# Bohr electronic straggling of protons in a tungsten interconnect layer

## Problem

A beam of protons, all with the same kinetic energy $E$, crosses a tungsten interconnect layer of thickness $x$ at normal incidence. Collisions with electrons take a randomly varying amount of energy from each proton. Find the spread of the energy loss.

The layer is a model with these premises:

- All $Z_2$ electrons of each atom are free and at rest before they are struck. Their positions are uncorrelated, with mean density $n=Z_2N$.
- The proton is a bare point charge $Z_1e$ of mass $M$, much heavier than the electron mass $m$. It travels in a straight line, so its path length is $x$.
- Kinematics is non-relativistic, and every collision is evaluated at the entry speed $v=\sqrt{2E/M}$.
- Energy given to nuclei is not counted.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Projectile charge number | $Z_1$ | 1 | given |
| Atomic number of tungsten | $Z_2$ | 74 | given |
| Atomic density of the layer | $N$ | 6.3 × 10²² cm⁻³ | assumed |
| Layer thickness | $x$ | 500 nm | given |
| Proton energy, first case | $E$ | 5 MeV | given |
| Proton energy, second case | $E$ | 10 MeV | given |
| Lower limit of energy transfer, part (d) only | $T_c$ | 50 eV | assumed |

**(a)** Derive the variance $\Omega^2$ of the energy loss and evaluate the standard deviation $\Omega$ for the first case.

**(b)** Find $\Omega$ for the second case.

**(c)** Find the skewness of the loss distribution in both cases, and the mean number of collisions per proton that transfer more than half of the largest possible energy.

**(d)** Leave out transfers below $T_c$. Find the mean energy loss in the first case and use it to check the premise of constant speed.

## Solution

### Result

Write the strength of the Coulomb interaction as

$$
K=\frac{Z_1e^2}{4\pi\varepsilon_0}.
$$

The variance of the energy loss is

$$
\boxed{\;\Omega^2=4\pi K^2\,Z_2N\,x=\frac{Z_1^2e^4\,Z_2N\,x}{4\pi\varepsilon_0^2}\;}
$$

in SI units. In Gaussian units $K=Z_1e^2$, and the same result reads $\Omega^2=4\pi Z_1^2e^4Z_2Nx$. The ion speed does not appear, and $\Omega$ grows as $\sqrt{x}$.

For the model layer, $\Omega$ = 7.79 keV at both proton energies. The shape of the distribution does depend on energy: its skewness is 0.699 at 5 MeV and 1.40 at 10 MeV.

### Proof

**Step 1: energy transfer in one collision.** Let $\mu=mM/(m+M)$ be the reduced mass and $\theta$ the scattering angle in the centre-of-mass frame. The relative momentum has magnitude $\mu v$ before and after the collision and turns through $\theta$. The momentum given to the electron is therefore $2\mu v\sin(\theta/2)$. Since the electron starts at rest, it gains the energy

$$
T=\frac{\left[2\mu v\sin(\theta/2)\right]^2}{2m}=T_{\max}\sin^2\frac{\theta}{2},
\qquad
T_{\max}=\frac{2\mu^2v^2}{m}.
$$

**Step 2: cross section for a given transfer.** For two distinguishable, non-relativistic point charges, Rutherford's formula gives the cross section per solid angle $\omega$ in the centre-of-mass frame:

$$
\frac{d\sigma}{d\omega}=\left(\frac{K}{2\mu v^2}\right)^2\frac{1}{\sin^4(\theta/2)}.
$$

A ring of angles has $d\omega=2\pi\sin\theta\,d\theta$. Step 1 gives $dT=\tfrac12T_{\max}\sin\theta\,d\theta$, so $d\omega=4\pi\,dT/T_{\max}$. With $\sin^4(\theta/2)=T^2/T_{\max}^2$,

$$
\frac{d\sigma}{dT}
=\frac{4\pi}{T_{\max}}\,\frac{K^2}{4\mu^2v^4}\,\frac{T_{\max}^2}{T^2}
=\frac{2\pi K^2}{mv^2}\,\frac{1}{T^2},
\qquad 0<T\le T_{\max}.
$$

The reduced mass cancels in the last expression. It remains in the upper limit $T_{\max}$.

**Step 3: from one collision to the layer.** Take transfers above a small energy $\epsilon$ and divide them into narrow intervals. Let interval $i$ have transfer $T_i$ and cross section $\Delta\sigma_i$. Because the electrons are uncorrelated, the number of collisions $\nu_i$ in this interval follows a Poisson distribution with mean $nx\,\Delta\sigma_i$, and different intervals are independent.

The energy loss is $\Delta=\sum_iT_i\nu_i$. The variance of a Poisson number equals its mean, and variances of independent terms add. Hence

$$
\operatorname{Var}(\Delta)=\sum_iT_i^2\,nx\,\Delta\sigma_i
\;\longrightarrow\;
nx\int_{\epsilon}^{T_{\max}}T^2\frac{d\sigma}{dT}\,dT .
$$

**Step 4: the integral.** The factor $T^2$ cancels the $1/T^2$ of the cross section:

$$
nx\int_{\epsilon}^{T_{\max}}T^2\frac{d\sigma}{dT}\,dT
=nx\,\frac{2\pi K^2}{mv^2}\,(T_{\max}-\epsilon).
$$

This stays finite as $\epsilon\to0$. Inserting $T_{\max}=2\mu^2v^2/m$ gives

$$
\Omega^2=4\pi K^2nx\,\frac{\mu^2}{m^2}=\frac{4\pi K^2nx}{(1+m/M)^2}.
$$

The speed has cancelled: the cross section carries $1/v^2$, while the range of transfers carries $v^2$. For a heavy ion, $m/M\to0$ and the boxed result follows. For a proton, this limit raises $\Omega^2$ by 0.109 %. The heavy-ion limit is used below, with $T_{\max}=2mv^2=4(m/M)E$. ∎

### (a) Standard deviation in the first case

The electron density is

$n=Z_2N$ = 4.66 × 10²⁴ cm⁻³,

and the number of electrons per area of layer is

$nx$ = 2.33 × 10⁶ nm⁻².

For the proton, $K$ = 1.44 eV nm, so that

$4\pi K^2$ = 26.1 eV² nm².

In the product of the last two quantities the areas cancel:

$\Omega^2$ = 6.07 × 10⁷ eV².

The square root is **$\Omega$ = 7.79 keV**.

### (b) Standard deviation in the second case

Neither $K$ nor $nx$ depends on the proton energy. At 10 MeV the result is again **$\Omega$ = 7.79 keV**.

Doubling the energy doubles $v^2$. Collisions with a given transfer $T$ then become half as frequent, but the largest transfer doubles. In the variance these two changes compensate exactly.

### (c) Shape of the distribution

The third central moment of a Poisson number also equals its mean, and third central moments of independent terms add. The argument of Step 3 therefore gives

$$
\left\langle(\Delta-\langle\Delta\rangle)^3\right\rangle
=nx\int_0^{T_{\max}}T^3\frac{d\sigma}{dT}\,dT
=nx\,\frac{2\pi K^2}{mv^2}\,\frac{T_{\max}^2}{2}.
$$

From Step 4, $nx\,(2\pi K^2/mv^2)=\Omega^2/T_{\max}$. The third moment is thus $\Omega^2T_{\max}/2$, and division by $\Omega^3$ gives the skewness

$$
S=\frac{T_{\max}}{2\Omega}.
$$

The integrand of the variance in Step 4 does not depend on $T$, so equal intervals of transfer contribute equally. Half of the variance comes from transfers above $T_{\max}/2$. The mean number of such collisions per proton is

$$
\bar\nu_h=\frac{\Omega^2}{T_{\max}}\int_{T_{\max}/2}^{T_{\max}}\frac{dT}{T^2}
=\frac{\Omega^2}{T_{\max}^2}.
$$

By the Poisson distribution, a fraction $e^{-\bar\nu_h}$ of the protons has no such collision.

The standard deviation $\Omega$ stays constant while the largest transfer $T_{\max}$ grows in proportion to the proton energy $E$, as the figure shows for the layer with $x$ = 500 nm and $N$ = 6.3 × 10²² cm⁻³. The two lines cross at $E$ = 3.58 MeV, where $\bar\nu_h=1$; at higher energies a single collision can transfer more than $\Omega$, and $\bar\nu_h$ is below 1.

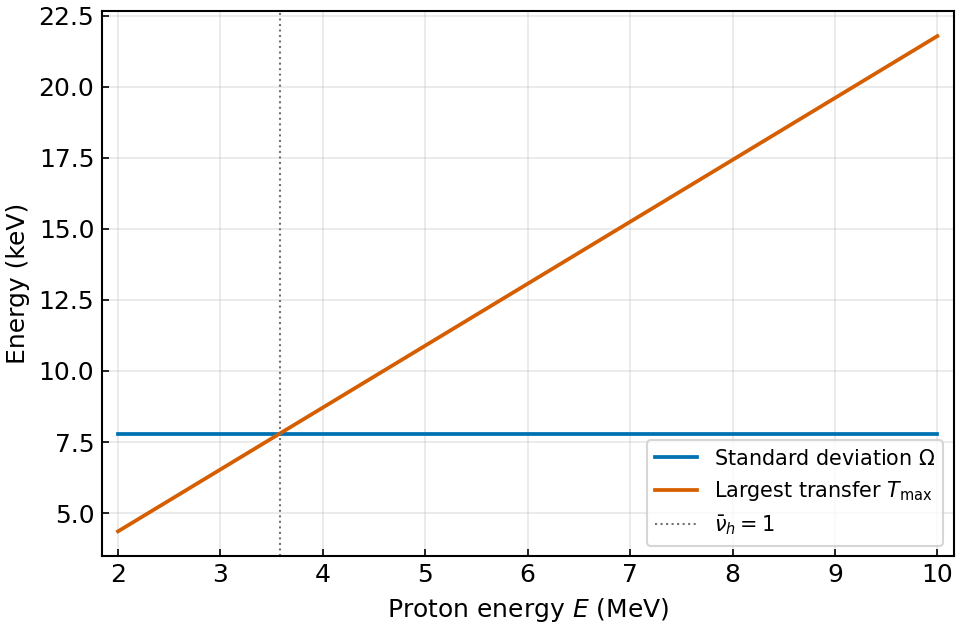

| Quantity | First case | Second case |
|---|---|---|
| $E$ | 5 MeV | 10 MeV |
| $v^2/c^2$ | 0.0107 | 0.0213 |
| $T_{\max}$ | 10.9 keV | 21.8 keV |
| $\Omega$ | 7.79 keV | 7.79 keV |
| $S$ | 0.699 | 1.40 |
| $\bar\nu_h$ | 0.512 | 0.128 |
| $e^{-\bar\nu_h}$ | 0.599 | 0.880 |

In both cases half of the variance comes from a class of collisions that occurs, on average, less than once per proton. The positive skewness shows that the loss distribution is not Gaussian, since a Gaussian has zero skewness. The Gaussian relation between $\Omega$ and the full width at half maximum therefore cannot be assumed for this layer.

### (d) Mean loss and the premise of constant speed

The mean loss follows from the same Poisson sum with one power of $T$:

$$
\langle\Delta\rangle=nx\int_{T_c}^{T_{\max}}T\frac{d\sigma}{dT}\,dT
=\frac{\Omega^2}{T_{\max}}\ln\frac{T_{\max}}{T_c}.
$$

Here $\Omega^2$ denotes the boxed value. Unlike the variance, this integral diverges as $T_c\to0$, which is why the mean needs a lower limit.

In the first case the prefactor is $\Omega^2/T_{\max}$ = 5.58 keV and the logarithm is 5.38. The mean loss is

**$\langle\Delta\rangle$ = 30.0 keV**,

or 0.600 % of the entry energy. For a proton that has lost this energy, the factor $1/v^2$ in the cross section is larger by 0.604 % than at entry. Within the model, this is the change that the premise of constant speed leaves out for a proton with the mean loss.

The lower limit has little effect on the variance. By Step 4 it reduces $\Omega^2$ by the fraction $T_c/T_{\max}$, which is 0.459 %.

### Answers

- **(a)** $\Omega$ = 7.79 keV at 5 MeV.
- **(b)** $\Omega$ = 7.79 keV at 10 MeV.
- **(c)** The skewness is 0.699 and 1.40; the mean number of collisions above $T_{\max}/2$ is 0.512 and 0.128.
- **(d)** $\langle\Delta\rangle$ = 30.0 keV, which is 0.600 % of the entry energy.

These values belong to the model layer with the assumed atomic density; the mean loss also rests on the assumed $T_c$.